# BeH with one open shell: which doublets do spin-orbital doubles reach?

**The question.** The reference for the five electrons of BeH is taken as the determinant $1\sigma^2\,2\sigma^2\,3\sigma^1$ with an $\alpha$ electron in $3\sigma$. Some doublets of the doubly excited configurations lie outside the space of spin-orbital singles and doubles. How does their number, or their effect on the energy, respond when

1. the $3\sigma$ electron is removed,
2. a further electron of parallel spin is added in an empty orbital,
3. the $1\sigma$ core is frozen,
4. the set of virtual orbitals is doubled,
5. the bond is stretched?

**Conventions.** The letters $i,j$ denote doubly occupied orbitals, $t$ the singly occupied one, and $a,b$ virtual ones; different letters mean different orbitals. All spins share one set of spatial orbitals, and the Hamiltonian is spin-free. Each spin multiplet is counted once, by its member with $M=S$ for the reference spin $S$. Open-shell orbitals are kept in a fixed order, so that a determinant is labelled by its string of spins. Point-group symmetry is not used to reduce the counts.

## Comments on the count

**On "the number of functions of spin $S$".** Among $n$ singly occupied orbitals, the determinants with projection $M$ number $\binom{n}{n/2-M}$. Every multiplet of spin $S$ or higher has one member at $M=S$, and every multiplet of spin $S+1$ or higher has one at $M=S+1$. The difference leaves the multiplets of spin $S$ itself:

$$f(n,S)=\binom{n}{n/2-S}-\binom{n}{n/2-S-1}=\frac{2S+1}{n+1}\binom{n+1}{n/2-S}.$$

The second form follows with $k=n/2-S$, because the two binomials are the fractions $(n+1-k)/(n+1)$ and $k/(n+1)$ of $\binom{n+1}{k}$.

**On "single excitation".** The word can refer to orbitals or to spin orbitals, and the two ranks differ when $t$ changes its spin. The orbital replacement $i\to a$ leaves $i,t,a$ open. Its three determinants with $M=1/2$ are

- $i_\alpha t_\alpha a_\beta$, a spin-orbital single,
- $i_\beta t_\alpha a_\alpha$, a spin-orbital single,
- $i_\alpha t_\beta a_\alpha$, a spin-orbital double, since $i_\beta$ and $t_\alpha$ are replaced by $t_\beta$ and $a_\alpha$.

They combine into $f(3,1/2)=2$ doublets and $f(3,3/2)=1$ quartet. All three determinants are within reach of singles and doubles, so both doublets are too.

**On "double excitation".** The replacement $ij\to ab$ leaves five open shells and $\binom{5}{2}$ = 10 determinants with $M=1/2$. They combine into 5 doublets, 4 quartets and 1 sextet. If $t$ keeps spin $\alpha$, the other four orbitals hold two $\alpha$ and two $\beta$ spins, which gives 6 doubles. If $t$ has spin $\beta$, the other four hold three $\alpha$ and one $\beta$, which gives 4 determinants. In these, $t_\alpha\to t_\beta$ comes on top of two other replacements, so they are spin-orbital triples. Because their orbital rank is two, they are called pseudo-triples.

**On "spans 2 of the 5".** A function in the space of the 6 doubles has the form $\alpha(t)X$, where $X$ is a spin function of $i,j,a,b$ with projection zero. At $M=1/2$ it is a doublet precisely when the raising operator $S_+$ annihilates it. Since $S_+\alpha=0$,

$$S_+\,\alpha(t)X=\alpha(t)\,S_+X .$$

Hence $X$ must be a singlet, and four spins have $f(4,0)=2$ singlets. Two doublets lie wholly in the space of doubles; three do not.

**On "spans" in an exponential method.** The count refers to the linear space of singles and doubles, in which CCSD has its independent amplitudes. The exponential also produces pseudo-triples through products. For example, the double $i_\beta t_\alpha\to t_\beta a_\alpha$ times the single $j_\beta\to b_\beta$ gives $i_\alpha j_\alpha t_\beta a_\alpha b_\beta$. The coefficient of such a product is fixed by the amplitudes of its factors; it adds no free parameter.

**On the three missing doublets.** They arise from the three triplets $X_{1,M}$ of the four orbitals:

$$\Theta=\sqrt{\tfrac23}\,\beta(t)X_{1,1}-\sqrt{\tfrac13}\,\alpha(t)X_{1,0}.$$

With $S_+X_{1,0}=\sqrt2\,X_{1,1}$, the two terms of $S_+\Theta$ cancel. Two thirds of the norm of $\Theta$ belongs to pseudo-triples. If these are cut off and the rest is normalised, $\alpha(t)X_{1,0}$ remains. It is one third doublet and two thirds quartet, so

$$\langle S^2\rangle=\tfrac13\cdot\tfrac34+\tfrac23\cdot\tfrac{15}{4}=\tfrac{11}{4},$$

which exceeds the doublet value $3/4$ by 2.

**On the coupling to the reference.** The Hamiltonian $H$ contains at most two-electron operators, so $H\Phi_0$ has no triples. It also commutes with the spin operators, so $H\Phi_0$ is a doublet. Projection onto one orbital configuration preserves spin. The $ij\to ab$ part of $H\Phi_0$ is therefore a doublet made of doubles, and it lies in the two spanned functions. It follows that $\langle\Theta|H|\Phi_0\rangle=0$: a missing doublet acts on the reference through other functions.

## Comments on the response: reasoning first

**Removing the $3\sigma$ electron.** No spin is left that could flip while its orbital stays occupied. The number missing per $ij\to ab$ configuration must fall from 3 to zero.

**Adding a parallel spin.** Two spectators can now flip, separately or together, while singlet coupling of $i,j,a,b$ is still required in the space of doubles. The number spanned stays at 2, and the number missing must rise.

**Freezing $1\sigma$.** One doubly occupied orbital, $2\sigma$, remains active. Configurations with $i\ne j$ vanish, and with them all cases of 2 out of 5. A smaller deficit survives in $ii\to ab$, where $t$ can still flip against the two open virtual orbitals. The total must fall without reaching zero.

**Doubling the virtual set.** Pairs $a<b$ grow more than fourfold, while single choices $a$ grow twofold. The total must rise, by a factor set by the balance of the two.

**Stretching the bond.** The distance enters orbitals and integrals, but not the algebra of spins. With the occupation of the reference kept, the counts do not respond. The energy can: if stretching closes the gaps to the excited functions at fixed couplings, the missing doublets must matter more.

## Comments on the response: calculation

**Changes 1 and 2, the number of open shells.** Let the reference have $m$ singly occupied orbitals, all with spin $\alpha$, so that $S=m/2$. For $ij\to ab$ there are $m+4$ open shells. The argument with $S_+$ again leaves 2 spanned functions, and the number missing is

$$f\!\left(m+4,\tfrac m2\right)-2=\frac{(m+1)(m+4)}2-2=\frac{m(m+5)}2 .$$

BeH$^+$ with $m=0$ has 0 missing out of 2 singlets. BeH with $m=1$ has 3 out of 5 doublets. A triplet reference for BeH$^-$ with $m=2$ has 7 out of 9 triplets.

The spin error of a cut function behaves differently. For $m\ge1$, apply $S^2=S_-S_++S_z^2+S_z$ to the product of $m$ $\alpha$ spins with $X_{1,0}$. The first term contributes $\|S_+X_{1,0}\|^2=2$, so $\langle S^2\rangle$ exceeds $S(S+1)$ by 2 for each such $m$. The contaminant has spin $S+1$, whose $S^2$ eigenvalue is higher by $2(S+1)$. If $w$ is the weight of the correct spin,

$$2(S+1)(1-w)=2,\qquad w=\frac{S}{S+1}=\frac{m}{m+2}.$$

From BeH to the triplet reference, $w$ rises from $1/3$ to $1/2$, while the excess in $\langle S^2\rangle$ remains 2.

**Changes 3 and 4, the orbital space.** The spin-orbital rank exceeds the orbital rank when $t$ stays singly occupied and flips. Pseudo-triples therefore require two replacements from doubly occupied to virtual orbitals, with $t$ as spectator. For BeH with two active doubly occupied orbitals and $v$ virtual ones, these are:

| Replacement | Configurations | Doublets | Spanned | Missing |
|---|---:|---:|---:|---:|
| $ij\to ab$ | $v(v-1)/2$ | 5 | 2 | 3 |
| $ii\to ab$ | $v(v-1)$ | 2 | 1 | 1 |
| $ij\to aa$ | $v$ | 2 | 1 | 1 |
| $ii\to aa$ | $2v$ | 1 | 1 | 0 |

In the second and third rows, the two open orbitals beside $t$ have one singlet, which gives the one spanned doublet. The total missing is

$$N(v)=\frac{3v(v-1)}2+v(v-1)+v=\frac{v(5v-3)}2 .$$

With the core frozen, $N_{\rm fc}(v)=v(v-1)/2$. The two response factors are

$$\frac{N(v)}{N_{\rm fc}(v)}=5+\frac{2}{v-1},\qquad \frac{N(2v)}{N(v)}=4+\frac{6}{5v-3}.$$

For an assumed model set of $v$ = 20 virtual orbitals, $N$ = 970. Freezing $1\sigma$ lowers it to 190, by a factor of 5.11. Doubling the virtual set with the core active raises it to 3940, by a factor of 4.06.

**Change 5, the energy on stretching.** Take a linear, spin-adapted model with the reference at energy zero, one spanned doublet at $\Delta_1$ and one missing doublet at $\Delta_2$. The reference couples to the spanned doublet by $g$, and the spanned to the missing doublet by $\kappa$. The direct coupling of reference and missing doublet is zero, as shown above. Eliminating the missing doublet at energy $E$ replaces $\Delta_1$ by $\Delta_1-\kappa^2/(\Delta_2-E)$. For couplings small against the positive gaps, the energy change caused by its inclusion is, to leading order,

$$\delta E=-\frac{g^2}{\Delta_1-\kappa^2/\Delta_2}+\frac{g^2}{\Delta_1}\simeq-\frac{g^2\kappa^2}{\Delta_1^2\,\Delta_2}.$$

The change is negative and of fourth order in the couplings. Assumed model values are $g$ = 1 eV, $\kappa$ = 1 eV, $\Delta_1$ = 20 eV and $\Delta_2$ = 25 eV. They give $\delta E$ = −0.100 meV.

Let the stretch be modelled by halving both gaps at fixed couplings, which is a further assumption. The three powers of a gap in the denominator multiply the lowering by 8, and $\delta E$ becomes −0.800 meV. The count of missing doublets has not changed; the weight of each in the energy has.

How far does the leading-order formula hold as the gaps close? The plot compares its lowering $-\delta E$ with that from full diagonalisation of the linear model, when both gaps, $\Delta_1$ = 20 eV and $\Delta_2$ = 25 eV, are multiplied by a common factor $\lambda$ at fixed $g$ = 1 eV and $\kappa$ = 1 eV. The two curves nearly coincide down to the halved gaps; at much smaller gaps the full lowering still grows, but the formula overestimates it.

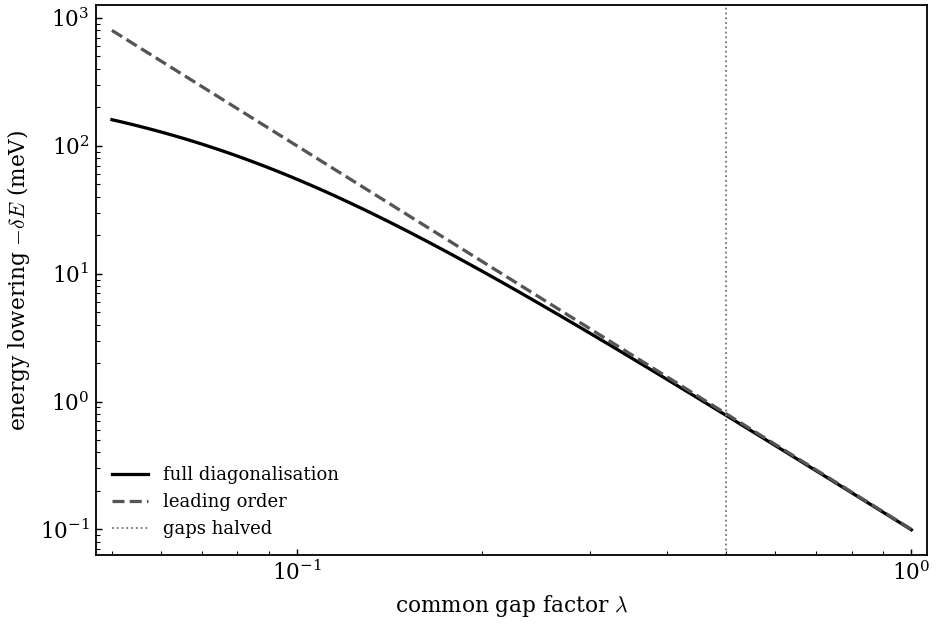

## Summary of signs and sizes

| Change | Quantity | Response |
|---|---|---|
| Remove the $3\sigma$ electron | missing per $ij\to ab$ | $3\to0$ |
| Add a parallel spin | missing per $ij\to ab$ | $3\to7$ |
| Freeze $1\sigma$ | total missing | 970 → 190 |
| Double the virtual set | total missing | 970 → 3940 |
| Stretch, occupation kept | total missing | none |
| Stretch, both model gaps halved | energy lowering | factor 8 |